# Optimal tier area for a stack of known-good dies

A system of total silicon area $A$ is divided among $N$ stacked tiers, one die per tier. More tiers mean smaller dies, which yield better, but each tier adds a fixed charge. The problems below find the balance.

**Premises and notation**

- Killer defects follow a Poisson process of density $D>0$, the same for all tiers. One killer defect ruins a die.
- Processed silicon costs $c>0$ per area. This includes any test cost that scales with area. Ruined dies have no value, and area lost at wafer edges and between dies is set to zero.
- Each die is tested before bonding, and the test sorts good from bad without error. Only good dies are stacked.
- Each tier placed in a stack carries a fixed charge $b>0$ for assembly and test. A fixed fee per die probed, paid for bad dies too, is set to zero.
- Bonding is perfect: a stack of good dies is a good stack.
- The total area $A$ does not depend on $N$. All costs are expectation values.

## Problem 1: What does one good die cost?

Find the expected silicon cost of one good die of area $a$.

**Solution.** The number of killer defects on the die is Poisson distributed with mean $Da$. The die is good if this number is zero, so its yield is

$$Y(a)=e^{-Da}.$$

Dies occupy disjoint areas, so their defect counts are independent. The probability that the first good die is the $k$-th one made is $(1-Y)^{k-1}Y$. The expected number of dies made per good die is therefore

$$\sum_{k=1}^{\infty}k\,(1-Y)^{k-1}Y=\frac1Y=e^{Da}.$$

Each die made costs $ca$, good or bad. The silicon cost of a good die is

$$f(a)=c\,a\,e^{Da}.$$

The factor $a$ is the silicon in the die itself. The factor $e^{Da}$ charges the good die for its ruined siblings.

## Problem 2: How should the area be divided?

(a) For fixed $N$, let the tier areas be $a_1,\dots,a_N>0$ with sum $A$. Which division is cheapest?

(b) What changes if the dies are stacked untested and the finished stack is tested instead?

**Solution.** (a) The fixed charges add up to $bN$ for every division, so the silicon cost $\sum_i f(a_i)$ decides. Two derivatives of $f$ give

$$f''(a)=c\,D\,(2+Da)\,e^{Da}>0 .$$

Thus $f$ is strictly convex, and Jensen's inequality gives

$$\sum_{i=1}^{N}f(a_i)\;\ge\;N f\!\left(\frac AN\right),$$

with equality when all areas are equal. Equal tiers are the cheapest division, and the total cost becomes

$$C(N)=N\left[f\!\left(\frac AN\right)+b\right]=c\,A\,e^{DA/N}+bN .$$

The first term falls with $N$ and the second rises.

(b) An untested stack is good if every tier in it is good. Its yield is the product

$$\prod_{i=1}^{N}e^{-Da_i}=e^{-DA},$$

which does not depend on the division. Each attempt costs $cA+bN$, so a good stack costs $(cA+bN)\,e^{DA}$. This rises with $N$, and a single tier is cheapest. Under these premises the gain from partitioning comes from sorting the dies before they are joined: a defect then costs one die instead of a whole stack.

## Problem 3: Which tier area is best?

Let the number of tiers vary continuously for now, and call it $\nu>0$. Find the tier area $a=A/\nu$ that minimises the total cost.

**Solution.** Substitute $\nu=A/a$ into the cost:

$$C=A\,g(a),\qquad g(a)=c\,e^{Da}+\frac ba .$$

The total area appears as a prefactor and nowhere else. Minimising $C$ at fixed $A$ therefore means minimising $g$, and the best $a$ cannot depend on $A$.

The derivative is

$$g'(a)=c\,D\,e^{Da}-\frac{b}{a^2}=\frac{c\,D\,a^2e^{Da}-b}{a^2}.$$

The term $cDa^2e^{Da}$ rises strictly from zero to infinity as $a$ does. So $g'$ changes sign once, from negative to positive, at the unique minimum $a^*$ given by

$$c\,D\,(a^*)^2e^{Da^*}=b .$$

To solve this, set $u=Da^*$ and multiply by $D/c$:

$$u^2e^{u}=\frac{Db}{c}.$$

Both sides are positive. Take the positive square root and divide by 2:

$$\frac u2\,e^{u/2}=\frac12\sqrt{\frac{Db}{c}}\equiv z .$$

The Lambert function $W(z)$ is defined by $W e^{W}=z$. For $z>0$ it has one real value, which is positive. Hence $u/2=W(z)$, and

$$\boxed{a^*=\frac{2W(z)}{D},\qquad \nu^*=\frac{A}{a^*}=\frac{DA}{2W(z)},\qquad z=\frac12\sqrt{\frac{Db}{c}}}$$

The stationarity condition also gives $b/a^*=c\,u\,e^{u}$. Inserting this in $g$ yields the lowest cost per area,

$$g(a^*)=c\,(1+u)\,e^{u}.$$

It also gives a quick check for a plan. Since $b=u\,f(a^*)$, the fixed charge per tier at the optimum equals $Da^*$ times the silicon cost of a good die.

## Problem 4: What if the number of tiers must be whole?

(a) Which whole number $N\ge1$ is cheapest?

(b) At what total area does it pay to go from $N$ to $N+1$ tiers?

(c) In what sense is the tier area still independent of $A$?

**Solution.** (a) By Problem 3, $C(\nu)$ falls strictly for $\nu<\nu^*$ and rises strictly for $\nu>\nu^*$. If $\nu^*\le1$, one tier is cheapest. If $\nu^*>1$, the cheapest whole number is one of the two neighbours of $\nu^*$, or $\nu^*$ itself if it is whole. Compare $C$ at the two neighbours. Rounding $\nu^*$ to the nearest whole number does not replace this comparison, because $C$ need not be symmetric about its minimum.

(b) The extra tier pays when $C(N+1)<C(N)$, that is, when

$$c\,A\left(e^{DA/N}-e^{DA/(N+1)}\right)>b .$$

Expand the exponentials in powers of $DA$. The constant terms cancel, and every remaining coefficient is positive because $N^{-k}>(N+1)^{-k}$ for $k\ge1$. The left side therefore rises strictly from zero to infinity with $A$. There is one switching area $A_N$, at which the two sides are equal, and the extra tier pays for $A>A_N$.

If $A_{N-1}<A<A_N$ with $N\ge2$, then $N$ beats both of its neighbours. Because $C$ falls and then rises, $N$ then beats every other whole number too.

(c) Let $n\ge1$ be the whole number with $n\le\nu^*<n+1$. The chosen $N$ is $n$ or $n+1$, and the real tier area is $A/N=a^*\nu^*/N$. Therefore

$$\frac{n}{n+1}\;\le\;\frac{A/N}{a^*}\;<\;\frac{n+1}{n}.$$

The target $a^*$ is independent of $A$. The realised area $A/N$ varies with $A$ inside this band, and the band closes on $a^*$ as $A$ grows without limit.

## Problem 5: How does the optimum move during a yield ramp?

Find the relative change of $a^*$ for small relative changes of $D$, $b$ and $c$.

**Solution.** Take the logarithm of the stationarity condition:

$$\ln D+2\ln a^*+Da^*=\ln b-\ln c .$$

First vary $D$ at fixed $b$ and $c$, and write $s=\mathrm d\ln a^*/\mathrm d\ln D$. Since $\mathrm d(Da^*)/\mathrm d\ln D=u(1+s)$, we get

$$1+2s+u(1+s)=0\quad\Rightarrow\quad s=-\frac{1+u}{2+u}.$$

For $u>0$ this lies between $-1$ and $-\tfrac12$. A falling defect density enlarges the best tier. Because $\nu^*=A/a^*$, it lowers the best number of tiers at fixed $A$.

Now vary $b$ or $c$ at fixed $D$. The left side changes by $(2+u)\,\mathrm d\ln a^*$, so

$$\frac{\partial\ln a^*}{\partial\ln b}=\frac1{2+u},\qquad \frac{\partial\ln a^*}{\partial\ln c}=-\frac1{2+u}.$$

Both magnitudes are below $\tfrac12$: a small relative error in either cost shifts the best tier area by less than half as much.

## Problem 6: Plan a stack for an early-ramp process

A process early in its ramp has $D$ = 1 per cm². Take a model system with an assumed total area $A$ = 2 cm², an assumed silicon cost $c$ = 10 cost units per cm², and an assumed charge $b$ = 5 cost units per tier.

(a) Find the best tier area and the continuous optimum $\nu^*$.

(b) Choose the whole number of tiers.

(c) Later in the ramp the defect density has dropped to an assumed 0.25 per cm², with all else unchanged. Should the partition change?

**Solution.** (a) The dimensionless charge is $Db/c$ = 0.500. This gives $z$ = 0.354 and $W(z)$ = 0.270, hence $u=Da^*$ = 0.540. The best tier area is

$a^*$ = 0.540 cm²,

and the continuous optimum is $\nu^*$ = 3.70.

(b) The optimum lies between 3 and 4 tiers. The formula $C(N)=cAe^{DA/N}+bN$ gives the following costs, in cost units:

| Tiers $N$ | Tier area (cm²) | Die yield | Good silicon | Fixed charges | Total |
|---|---|---|---|---|---|
| 1 | 2 | 0.135 | 148 | 5 | 153 |
| 2 | 1 | 0.368 | 54.4 | 10 | 64.4 |
| 3 | 0.667 | 0.513 | 39.0 | 15 | 54.0 |
| 4 | 0.500 | 0.607 | 33.0 | 20 | 53.0 |
| 5 | 0.400 | 0.670 | 29.8 | 25 | 54.8 |

Four tiers are cheapest. The single die costs 2.88 times as much as the four-tier stack. The continuous minimum, $A\,c\,(1+u)e^{u}$, is 52.8 cost units, so the restriction to whole tiers adds 0.136 cost units.

The switching areas of Problem 4 confirm the choice. Solving the switching condition gives $A_3$ = 1.87 cm² and $A_4$ = 2.41 cm², and the system area lies between them.

Which number of tiers is cheapest as the total area grows? The plot shows the cost per area $C(N)/A$ against $A$ for two to five tiers, with $D$ = 1 per cm², $c$ = 10 cost units per cm² and $b$ = 5 cost units per tier held fixed. The lowest curve changes from three to four tiers at $A_3$ and from four to five at $A_4$, while the minima of all the curves lie at the same level $g(a^*)$.

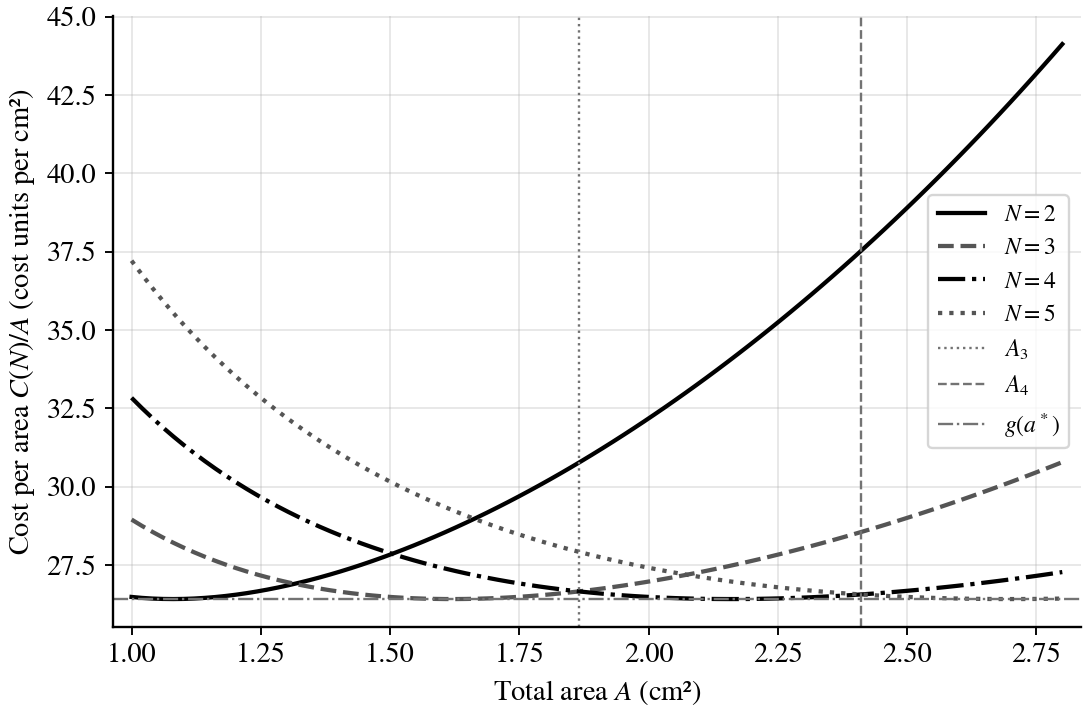

The sensitivity to the assumed charge is $1/(2+u)$ = 0.394. A small relative error in $b$ is multiplied by this factor when it passes into $a^*$.

(c) At the lower defect density the same formulas give $a^*$ = 1.21 cm² and $\nu^*$ = 1.65. The best tier area has grown by a factor of 2.25. This agrees with Problem 5: for a fourfold drop in $D$, exponents between $-1$ and $-\tfrac12$ require a factor between 2 and 4.

The candidates are now one and two tiers, with costs of 38.0 and 35.7 cost units. Two tiers are cheaper. In this model the partition should change from four tiers of 0.500 cm² to two tiers of 1 cm² as the process matures.